STEADY FUSING CURRENT OF A WHISKER WITH TEMPERATURE-DEPENDENT RESISTIVITY
Margin comments

A straight metal whisker of length ℓ and uniform cross-section A bridges two contacts in vacuum and carries a steady current I. Both ends are held at T₀. The resistivity is ρ = cT and the thermal conductivity is κ = L₀/c. The midpoint reaches the melting temperature T_m at the current

I_m = [2√L₀ A / (cℓ)] arccos(T₀/T_m), with 0 < T₀ < T_m. (1)

The comments below supply the steps that lead to (1) and settle what the word "fusing" means in it.

Comment 1, on the premises

All temperatures are absolute. The coordinate x runs along the whisker from the midpoint, so the ends lie at x = −ℓ/2 and x = +ℓ/2. The current density is J = I/A, and I is taken positive, because the heating depends on I².

The premises are these:

(a) c and L₀ are constants from T₀ up to T_m.
(b) ℓ and A do not change with temperature.
(c) No heat leaves through the side surface. Vacuum removes the loss to a gas; the loss by radiation is set to zero as a separate premise.
(d) Thomson heat is set to zero, so Joule heat is the one source.
(e) The contacts keep the ends at T₀ whatever heat they receive.

The convention for fusing is that I_m is the current whose steady profile, computed for the solid, has T_m as its highest temperature. Latent heat does not enter, because the profile at I_m is still that of a solid.

Comment 2, on "thermal conductivity L₀/c"

The conductivity is not a second free parameter. The Wiedemann–Franz law, taken here as a premise for heat carried by electrons, reads

κρ = L₀T. (2)

Insert ρ = cT and divide by cT:

κ = L₀T/(cT) = L₀/c.

The temperature cancels. A resistivity proportional to T therefore goes with a constant thermal conductivity, and this is what makes the heat equation below linear.

For L₀ the Sommerfeld value is used, which holds for degenerate electrons with elastic scattering:

L₀ = (π²/3)(k_B/e)². (3)

Comment 3, on using one coordinate

The whisker is a three-dimensional body, so it must be shown that a temperature T(x) is admissible in it.

Take a uniform current density J along x. It has zero divergence and no component through the side surface. The electric field is E = ρ(T(x))J along x. A field that points along x and depends on x alone has zero curl, so it derives from a potential, and each end face is an equipotential.

The heat flux −κ dT/dx also points along x, so none of it crosses the side surface, as premise (c) demands. A profile T(x) that satisfies the heat balance along x thus satisfies the three-dimensional equations and all boundary conditions. The shape of the cross-section enters through its area A alone.

Comment 4, on the heat balance

Consider the slice between x and x + dx. Heat enters at the rate −κA T′(x) and leaves at the rate −κA T′(x + dx). Joule heat appears in the slice at the rate J²ρA dx. In the steady state the sum of gains and losses is zero:

−κA T′(x) + κA T′(x + dx) + J²ρA dx = 0.

Divide by A dx and let dx go to zero. With κ constant,

κT″ + J²cT = 0.

Divide by κ = L₀/c:

T″ + k²T = 0, with k = Jc/√L₀ = Ic/(A√L₀). (4)

The sign in (4) matters. The source is positive and grows with T, so T″ is negative and the profile is concave. The solutions are therefore circular functions and not hyperbolic ones.

Comment 5, on the symmetry of the profile

Symmetry about the midpoint need not be assumed. The general solution of (4) is

T(x) = a cos(kx) + b sin(kx).

Define the dimensionless current

θ = kℓ/2 = Icℓ/(2√L₀ A). (5)

The end conditions are

a cos θ + b sin θ = T₀ at x = +ℓ/2,
a cos θ − b sin θ = T₀ at x = −ℓ/2.

Half their sum and half their difference give

a cos θ = T₀ and b sin θ = 0.

For 0 < θ < π/2 both sin θ and cos θ are positive. Hence b = 0 and a = T₀/cos θ, and the profile is

T(x) = T₀ cos(kx)/cos θ. (6)

Symmetry is thus a consequence of the equal end temperatures. In this range |kx| ≤ θ < π/2, so (6) is positive along the whole whisker.

Comment 6, on currents with θ ≥ π/2

The restriction to θ < π/2 needs a reason, since (4) has solutions for larger k too. The reason is that an absolute temperature must be positive everywhere.

Let w(x) = cos(πx/ℓ). It is positive inside the whisker and zero at both ends. For any smooth profile with T = T₀ at the ends, two integrations by parts give

∫wT″dx = [wT′ − w′T] + ∫w″T dx.

All integrals run from −ℓ/2 to +ℓ/2. The term wT′ vanishes at the ends. The derivative w′ equals −π/ℓ at x = +ℓ/2 and +π/ℓ at x = −ℓ/2, so −[w′T] = 2πT₀/ℓ. With w″ = −(π/ℓ)²w,

∫wT″dx = 2πT₀/ℓ − (π/ℓ)² ∫wT dx. (7)

For a steady profile T″ = −k²T, and (7) becomes

[(π/ℓ)² − k²] ∫wT dx = 2πT₀/ℓ. (8)

If T is positive, the integral is positive. The right side is positive as well, so the bracket must be positive. This means k < π/ℓ, or θ < π/2.

A steady state with positive temperature therefore exists if and only if the current lies below

I_c = πA√L₀/(cℓ). (9)

At this current the extra Joule heat caused by a small rise of shape w equals the extra heat conducted away from it.

Comment 7, on "melting at the midpoint"

On the interval |kx| ≤ θ < π/2 the cosine has its single maximum at x = 0. The hottest point is the midpoint, with

T(0) = T₀/cos θ. (10)

Its derivative with respect to θ is T₀ sin θ/cos²θ, which is positive for 0 < θ < π/2. The midpoint temperature therefore rises steadily with current, from T₀ at I = 0 towards infinity as I approaches I_c. It passes the finite value T_m once.

Comment 8, on the arccosine and the factor 2

Set T(0) = T_m in (10):

cos θ_m = T₀/T_m.

Since 0 < T₀/T_m < 1, the principal value of the arccosine lies between 0 and π/2. By Comment 6 this is the admissible branch:

θ_m = arccos(T₀/T_m). (11)

Solve (5) for the current:

I_m = 2√L₀ A θ_m/(cℓ).

This is (1). The factor 2 comes from the distance between the midpoint and an end, which is ℓ/2. Because θ_m < π/2, I_m lies below I_c.

The formula also shows the scaling. At fixed c, L₀, T₀ and T_m, the current I_m is proportional to A/ℓ. Doubling the radius of a round whisker multiplies I_m by 4; doubling the length halves it.

Comment 9, on the voltage at melting

The voltage across the whisker follows from the field ρJ and the profile (6):

V = ∫JcT dx = Jc T(0) · 2 sin θ/k.

Equation (4) gives Jc/k = √L₀, so

V = 2√L₀ T(0) sin θ.

From (10), T(0) sin θ = √(T(0)² − T₀²). At the melting threshold

V_m = 2√L₀ √(T_m² − T₀²). (12)

The length, the area and the slope c have all dropped out.

The heat account closes as well. At each end |T′| = kT(0) sin θ, so the two contacts together receive

2κAk T(0) sin θ = 2(L₀/c)A(Jc/√L₀) T(0) sin θ = 2I√L₀ T(0) sin θ = IV.

The electrical power equals the heat that leaves through the two ends.

Comment 10, on "steady" and what happens after switching on

Equation (1) comes from a steady equation. It remains to show that it also separates currents that melt the whisker from currents that do not, when a constant current is switched on with the whisker at T₀ throughout.

Let C be the heat capacity per volume, taken as a positive constant. Before melting,

C ∂T/∂t = κ(T″ + k²T). (13)

For the argument, (13) is continued formally above T_m. If the continued solution exceeds T_m, the solid has reached T_m before that.

First case, I < I_m. Let u be the difference between T(x,t) and the steady profile (6). It obeys (13) and vanishes at the ends. It starts with u ≤ 0, because (6) is nowhere below T₀. Write u = v exp(κk²t/C). Then v obeys the ordinary heat equation C ∂v/∂t = κv″, vanishes at the ends and starts with v ≤ 0. By the maximum principle v ≤ 0 at all later times, hence u ≤ 0. The temperature never exceeds its steady profile, whose maximum is below T_m. The whisker does not melt.

Second case, I_m < I < I_c. Expand u in the functions sin[nπ(x + ℓ/2)/ℓ], with n = 1, 2, 3 and so on. By (13) the amplitude of term n changes at the relative rate

(κ/C)(k² − n²π²/ℓ²). (14)

For k < π/ℓ every rate is negative, so T approaches the steady profile. The midpoint value of that profile exceeds T_m by Comment 7, so T_m is reached after a finite time.

Third case, I ≥ I_c. There is no steady profile to approach. Multiply (13) by w, integrate, and use (7). With P = ∫wT dx,

C dP/dt = κ[(k² − π²/ℓ²)P + 2πT₀/ℓ]. (15)

The initial value is P = 2ℓT₀/π, which is positive. For k ≥ π/ℓ the right side of (15) is then at least 2πκT₀/ℓ, so P stays positive and grows at least linearly. Since P cannot exceed 2ℓ/π times the highest temperature T_max,

T_max ≥ T₀[1 + π²κt/(Cℓ²)].

The whisker reaches T_m no later than t = (T_m/T₀ − 1)Cℓ²/(π²κ).

At I = I_m itself, the argument of the first case shows that T_m is not exceeded, and (14) shows that it is approached. Under the stated premises I_m is therefore the threshold for a current that is switched on and held.

Comment 11, on freezing the resistivity at its end value

A simpler estimate keeps ρ = cT₀ along the whole whisker, with the same κ. The heat equation becomes T″ = −k²T₀. Its solution with both ends at T₀ is a parabola:

T(x) = T₀[1 + k²(ℓ²/4 − x²)/2].

The midpoint value is T₀(1 + θ²/2), and setting it equal to T_m gives

θ_f = √[2(T_m/T₀ − 1)]. (16)

This estimate is too high for every T_m > T₀. To see it, let s(θ) = 1/cos θ. Then s(0) = 1, s′(0) = 0 and

s″(θ) = (2/cos²θ − 1)/cos θ,

which is greater than 1 for 0 < θ < π/2. Two integrations from zero give 1/cos θ > 1 + θ²/2. At θ = θ_m the left side is T_m/T₀, so θ_m² < 2(T_m/T₀ − 1) and θ_m < θ_f. The growth of resistivity with temperature lowers the fusing current, because a hotter middle generates more heat.

Comment 12, a numerical illustration

Take a model of a zinc whisker that bridges two contacts: length 0.5 mm, radius 1 µm, round cross-section, ends at 300 K. The resistivity slope is assumed to be c = 2 × 10⁻¹⁰ Ω m/K, and the melting temperature is assumed to be 700 K. The results below belong to this model and are not measured properties of zinc.

The derived quantities are:

A = πr² = 3.14 µm²
√L₀ = 1.56 × 10⁻⁴ V/K, from (3)
κ = L₀/c = 122 W/(m K)
θ_m = arccos(300/700) = 1.13 rad

The fusing current is

I_m = 2√L₀ A θ_m/(cℓ) = 11.1 mA.

The current (9), above which no steady state exists, is I_c = 15.4 mA. Freezing the resistivity at its end value would give 16.0 mA by (16), a factor of 1.45 above I_m.

The fusing current I_m levels off below I_c as the melting temperature rises, whereas the estimate with frozen resistivity lies higher and crosses I_c. Both currents are plotted against T_m, with the length 0.5 mm, the radius 1 µm, the end temperature 300 K and the slope c = 2 × 10⁻¹⁰ Ω m/K held fixed. The vertical line marks the assumed melting temperature of 700 K.

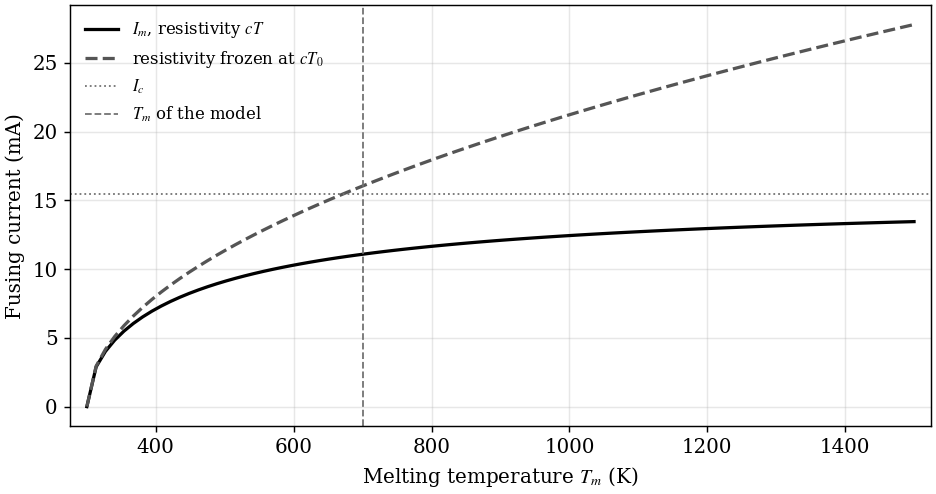

At the melting threshold the voltage across the whisker is V_m = 0.198 V by (12), and the power is I_mV_m = 2.19 mW. Half of this power flows into each contact.